# Archard's diffusion sphere: backscatter yield, and what it does to resist on tungsten

**Premises.** The substrate fills the half-space below a flat surface, and the beam enters along the inward normal. Each electron has a total path length $R$ in the substrate. It runs straight to a depth $d$, with $0<d<R$, and there takes a new direction, with all directions in space equally likely. It then runs straight until it either leaves through the surface or has used up the remaining path $R-d$. The yield $\eta$ is the number of these primary electrons that leave, per incident electron; secondary electrons are not counted.

**Conventions.** I write $\theta$ for the angle between the new direction and the outward normal, $\mu=\cos\theta$, and $\delta=d/R$. An electron with $\mu>0$ heads back to the surface.

## Problem 1. The share of directions inside a cone

What fraction of the electrons leaves the turning point with $\mu\ge m$, for a given $m$ between 0 and 1?

**Solution.** The directions between $\theta$ and $\theta+d\theta$ fill the solid angle $2\pi\sin\theta\,d\theta$, out of $4\pi$ in total. The fraction in that ring is therefore $\tfrac12\sin\theta\,d\theta$. Since $|d\mu|=\sin\theta\,d\theta$, the cosine $\mu$ is spread evenly over $[-1,1]$ with density $\tfrac12$. Hence

$$P(\mu\ge m)=\frac12\int_m^1 d\mu=\frac{1-m}{2}.$$

With $m=0$ this gives one half: the electrons that head upward at all. My yield cannot exceed that value, because a downward electron never turns again in this model.

## Problem 2. The yield for a given depth

Which of the upward electrons reach the surface, and what is $\eta$?

**Solution.** Along a direction $\mu>0$ the surface lies at a distance $d/\mu$ from the turning point. The electron has a path $R-d$ left, so it gets out if

$$\frac{d}{\mu}\le R-d,\qquad\text{that is}\qquad \mu\ge m=\frac{d}{R-d}=\frac{\delta}{1-\delta}.$$

For $d<R/2$ this $m$ is smaller than 1, and Problem 1 gives

$$\boxed{\;\eta=\frac12\left(1-\frac{d}{R-d}\right)=\frac{R-2d}{2(R-d)}\;}$$

For $d\ge R/2$ the condition leaves no cone of nonzero solid angle, so $\eta=0$.

I can check this by areas. If I let the straight paths continue past the surface, their end points lie on a sphere of radius $R-d$ centred at depth $d$. This is the diffusion sphere. Its top stands $(R-d)-d=R-2d$ above the surface. A cap of height $h$ on a sphere of radius $\rho$ has the area $2\pi\rho h$, so its share of the full area $4\pi\rho^2$ is $h/(2\rho)$. With $h=R-2d$ and $\rho=R-d$ the same yield comes out.

For later use I divide by $R$ and split off the constant:

$$\eta=\frac{1-2\delta}{2(1-\delta)}=1-\frac{1}{2(1-\delta)}.$$

The second form shows that $\eta$ falls steadily as $\delta$ grows, from the limit $\tfrac12$ at $\delta\to0$ to zero at $\delta=\tfrac12$. It also shows that $\eta$ depends on the ratio $d/R$ and not on the two lengths separately.

## Problem 3. Bringing in the atomic number

I now assume the depth rule $d/R=40/(7Z)$, where $Z$ is the atomic number of the substrate. What is the yield as a function of $Z$, and where does it start?

**Solution.** I put $\delta=40/(7Z)$ into the last formula and multiply numerator and denominator by $7Z$:

$$\eta(Z)=\frac{1-\dfrac{80}{7Z}}{2\left(1-\dfrac{40}{7Z}\right)}=\frac{7Z-80}{14Z-80}.$$

The condition $d<R/2$ becomes $40/(7Z)<1/2$, or $Z>80/7$. So

$$\boxed{\;\eta(Z)=\frac{7Z-80}{14Z-80}\quad\text{for } Z>\frac{80}{7}\;}$$

For $40/7<Z\le 80/7$ the turning point still lies within the path length, but no electron gets back, and $\eta=0$. For $Z\le 40/7$ the rule would put $d$ at or beyond $R$, which contradicts the premise $d<R$. The smallest whole $Z$ with a nonzero yield is 12.

Since $\delta$ falls with $Z$ and $\eta$ falls with $\delta$, the yield rises with $Z$ throughout the range $Z>80/7$. Its limit for large $Z$ is $\tfrac12$, the upward half of Problem 1.

## Problem 4. Where the electrons come out

The proximity effect depends on how far from the beam the electrons return. For a beam that enters at one point, how are the exit points distributed?

**Solution.** An electron that leaves the turning point at angle $\theta$ crosses the surface at the radius $r=d\tan\theta$, so $\mu=d/\sqrt{d^2+r^2}$. Exit within the radius $r$ means a cosine of at least this value. By Problem 1 the number of exits within $r$, per incident electron, is

$$B(r)=\frac12\left(1-\frac{d}{\sqrt{d^2+r^2}}\right),\qquad r\le r_{\max}.$$

The largest radius belongs to an electron that reaches the surface with its path just used up. Pythagoras gives

$$r_{\max}=\sqrt{(R-d)^2-d^2}=\sqrt{R(R-2d)}.$$

At this radius $\sqrt{d^2+r^2}=R-d$, and $B(r_{\max})$ is the yield of Problem 2, as it must be. The number of exits per unit area follows from $B'(r)/(2\pi r)$:

$$b(r)=\frac{d}{4\pi\,(d^2+r^2)^{3/2}}\quad\text{for } r<r_{\max},\qquad b(r)=0\quad\text{for } r>r_{\max}.$$

Two measures of the width come out in closed form. The mean square radius of the returning electrons is an average over the even distribution of $\mu$ on $[m,1]$:

$$\langle r^2\rangle=\frac{d^2}{1-m}\int_m^1\left(\frac1{\mu^2}-1\right)d\mu=\frac{d^2}{1-m}\cdot\frac{(1-m)^2}{m}=d^2\,\frac{1-m}{m}=d\,(R-2d).$$

The last step uses $1/m=(R-d)/d$.

The median radius $r_{1/2}$ belongs to the middle of the interval, $\mu=(1+m)/2=R/[2(R-d)]$. From $r=d\sqrt{1/\mu^2-1}$ I get

$$r_{1/2}=\frac dR\sqrt{4(R-d)^2-R^2}=\frac dR\sqrt{(R-2d)(3R-2d)}.$$

## Problem 5. How much energy goes back out

Now I need an energy law. I assume the Thomson–Whiddington form along the whole path, $E^2=E_0^2(1-s/R)$, where $s$ is the path travelled in the substrate and $E_0$ the energy at entry. I also assume that the energy lost along the path stays in the substrate. What fraction $f$ of the incident energy leaves with the backscattered electrons?

**Solution.** An electron that exits with cosine $\mu$ has travelled $s=d+d/\mu$. Its relative exit energy $\varepsilon=E/E_0$ obeys

$$\varepsilon^2=1-\delta-\frac{\delta}{\mu}.$$

It runs from $\varepsilon=0$ at $\mu=m$ to $\varepsilon=\sqrt{1-2\delta}$ at $\mu=1$. The fraction I want is $f=\tfrac12\int_m^1\varepsilon\,d\mu$. I integrate by parts and use $\mu=\delta/(1-\delta-\varepsilon^2)$:

$$f=\frac12\Big[\varepsilon\mu\Big]_{\mu=m}^{\mu=1}-\frac12\int_0^{\sqrt{1-2\delta}}\mu\,d\varepsilon
=\frac12\left(\sqrt{1-2\delta}-\delta\,Q\right),$$

with

$$Q=\int_0^{\sqrt{1-2\delta}}\frac{d\varepsilon}{1-\delta-\varepsilon^2}
=\frac{1}{\sqrt{1-\delta}}\,\operatorname{artanh}\sqrt{\frac{1-2\delta}{1-\delta}}.$$

The fraction $1-f$ stays in the substrate. The mean energy of an electron that gets out is $E_0f/\eta$.

## Problem 6. What a thin resist film receives

A resist film of thickness $t$ lies on the substrate. I assume that it does not deflect electrons and that its stopping power is $K/E$, with a constant $K$. In the limit $t\to0$, what is the ratio of the energy deposited by the returning electrons to that deposited by the incoming ones?

**Solution.** An incoming electron crosses the film along the normal and reaches the substrate with energy $E_0$. To first order in $t$ it deposits $Kt/E_0$. A returning electron crosses the film along a slanted path $t/\mu$ with energy $\varepsilon E_0$, and deposits $Kt/(\mu\varepsilon E_0)$ to first order. Per incident electron the ratio is

$$\frac12\int_m^1\frac{d\mu}{\mu\,\varepsilon}.$$

The integrand grows without bound at $\mu=m$, where the electrons arrive with no energy left, so I check that the limit may be taken under the integral. The energy given up by an electron of energy $E$ is $E-\sqrt{E^2-2Kt/\mu}$ if it crosses the film, and $E$ if it stops inside. Both are at most $2Kt/(\mu E)$. This bound, divided by $t$, is integrable because $\varepsilon$ vanishes as $\sqrt{\mu-m}$. Dominated convergence then justifies the step.

To do the integral I change to $\varepsilon$. Differentiating $\varepsilon^2=1-\delta-\delta/\mu$ gives $2\varepsilon\,d\varepsilon=\delta\,d\mu/\mu^2$, so

$$\frac{d\mu}{\mu\,\varepsilon}=\frac{2\mu}{\delta}\,d\varepsilon=\frac{2\,d\varepsilon}{1-\delta-\varepsilon^2}.$$

The ratio is therefore the same $Q$ that appeared in Problem 5.

It is not the yield $\eta$. Each returning electron counts with the weight $1/(\mu\varepsilon)$, which exceeds 1 because both $\mu\le1$ and $\varepsilon<1$. Hence $Q>\eta$.

The plot below shows $Q$ and $\eta$ against the atomic number $Z$ of the substrate, with $\delta$ taken from the depth rule of Problem 3. The yield levels off below its limit of one half, while $Q$ lies above it throughout and keeps climbing towards the heavy elements.

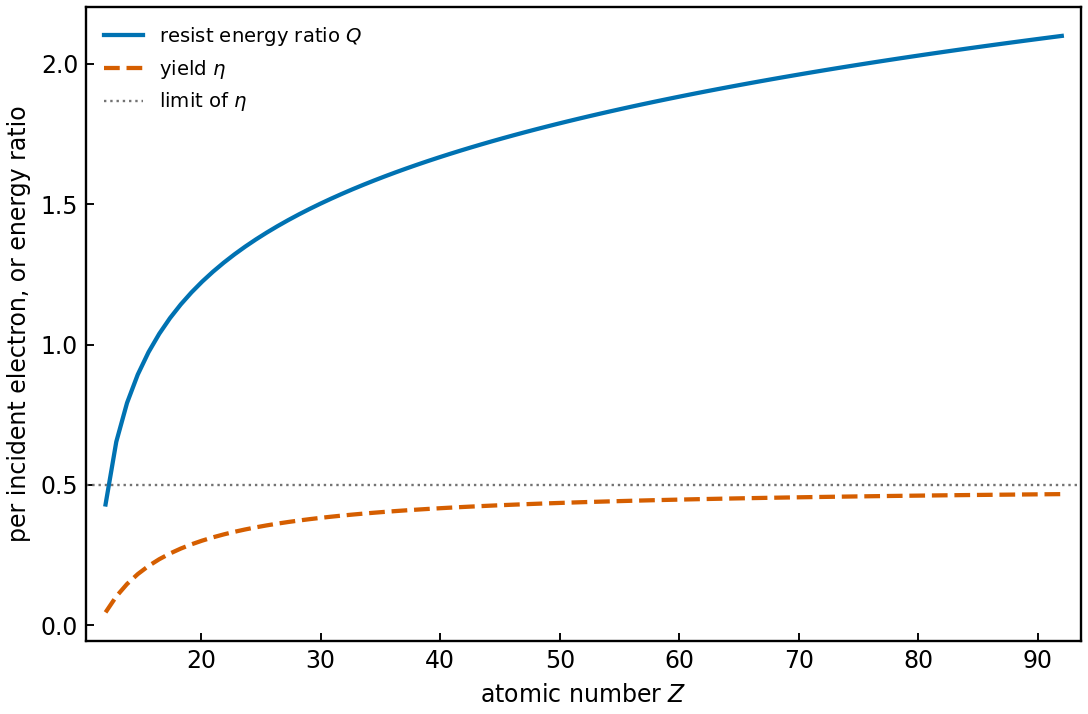

For a pattern this has a direct consequence. Take a uniformly exposed pad. At a point farther than $r_{\max}$ from every edge, the returning electrons of all surrounding beam positions add up, and the film receives $1+Q$ times the direct energy. Just inside a long straight edge, half of the surrounding positions are missing. The spread around each beam position is circularly symmetric, so the backscattered part is halved. The edge then receives the fraction

$$\frac{1+Q/2}{1+Q}$$

of the energy in the middle of the pad.

## Problem 7. Tungsten substrate

A beam of 30 keV exposes a wide pad on tungsten, $Z=74$, with 5 electrons per nm². For the lengths I assume a path length $R=1500$ nm. What are the yield, the spread and the energy budget in this model?

**Solution.** The depth rule gives $\delta=0.0772$, so the turning point lies at $d=116$ nm. Electrons escape if $\mu\ge m=0.0837$, which is a cone with a half-angle of 85.2°. The yield is

$$\eta=\frac{7Z-80}{14Z-80}=0.458.$$

This number needs neither the beam energy nor the assumed $R$. It does rest on the assumed depth rule. To see how strongly, I multiply $\delta$ by 1.1 and recompute from $\eta=1-1/[2(1-\delta)]$: the yield drops to 0.454.

The other results of the chain, for the same $\delta$, are:

| Quantity | Expression | Model value |
|---|---|---|
| Median exit radius | $r_{1/2}$ | 180 nm |
| Root-mean-square exit radius | $\sqrt{d(R-2d)}$ | 383 nm |
| Largest exit radius | $\sqrt{R(R-2d)}$ | 1380 nm |
| Energy fraction sent back | $f$ | 0.383 |
| Mean energy of a returning electron | $E_0f/\eta$ | 25.1 keV |
| Resist energy ratio | $Q$ | 1.99 |

The median radius is smaller than the root-mean-square radius: half of the returning electrons come out close to the beam, and a tail reaches out to $r_{\max}$. The three radii scale with the assumed $R$; the yield, $f$ and $Q$ do not depend on it.

In the middle of the pad, 2.29 electrons per nm² come back through the surface. The energy that stays in the tungsten is the incident energy per area times $1-f$, which is 1.48 J/cm². This is the heat load that the exposure puts into the substrate if all of the retained energy turns into heat.

A thin resist film in the middle of the pad receives $1+Q=2.99$ times the direct energy. Just inside a long straight edge it receives the fraction 0.667 of that. To give the edge the same energy as the middle by scaling the dose of the whole pattern is impossible, because both values scale together. The dose has to vary with position.

The result for tungsten is thus $\eta=0.458$, under the premises of normal incidence, a single isotropic turn at depth $d$, straight paths of total length $R$, and $d/R=40/(7Z)$.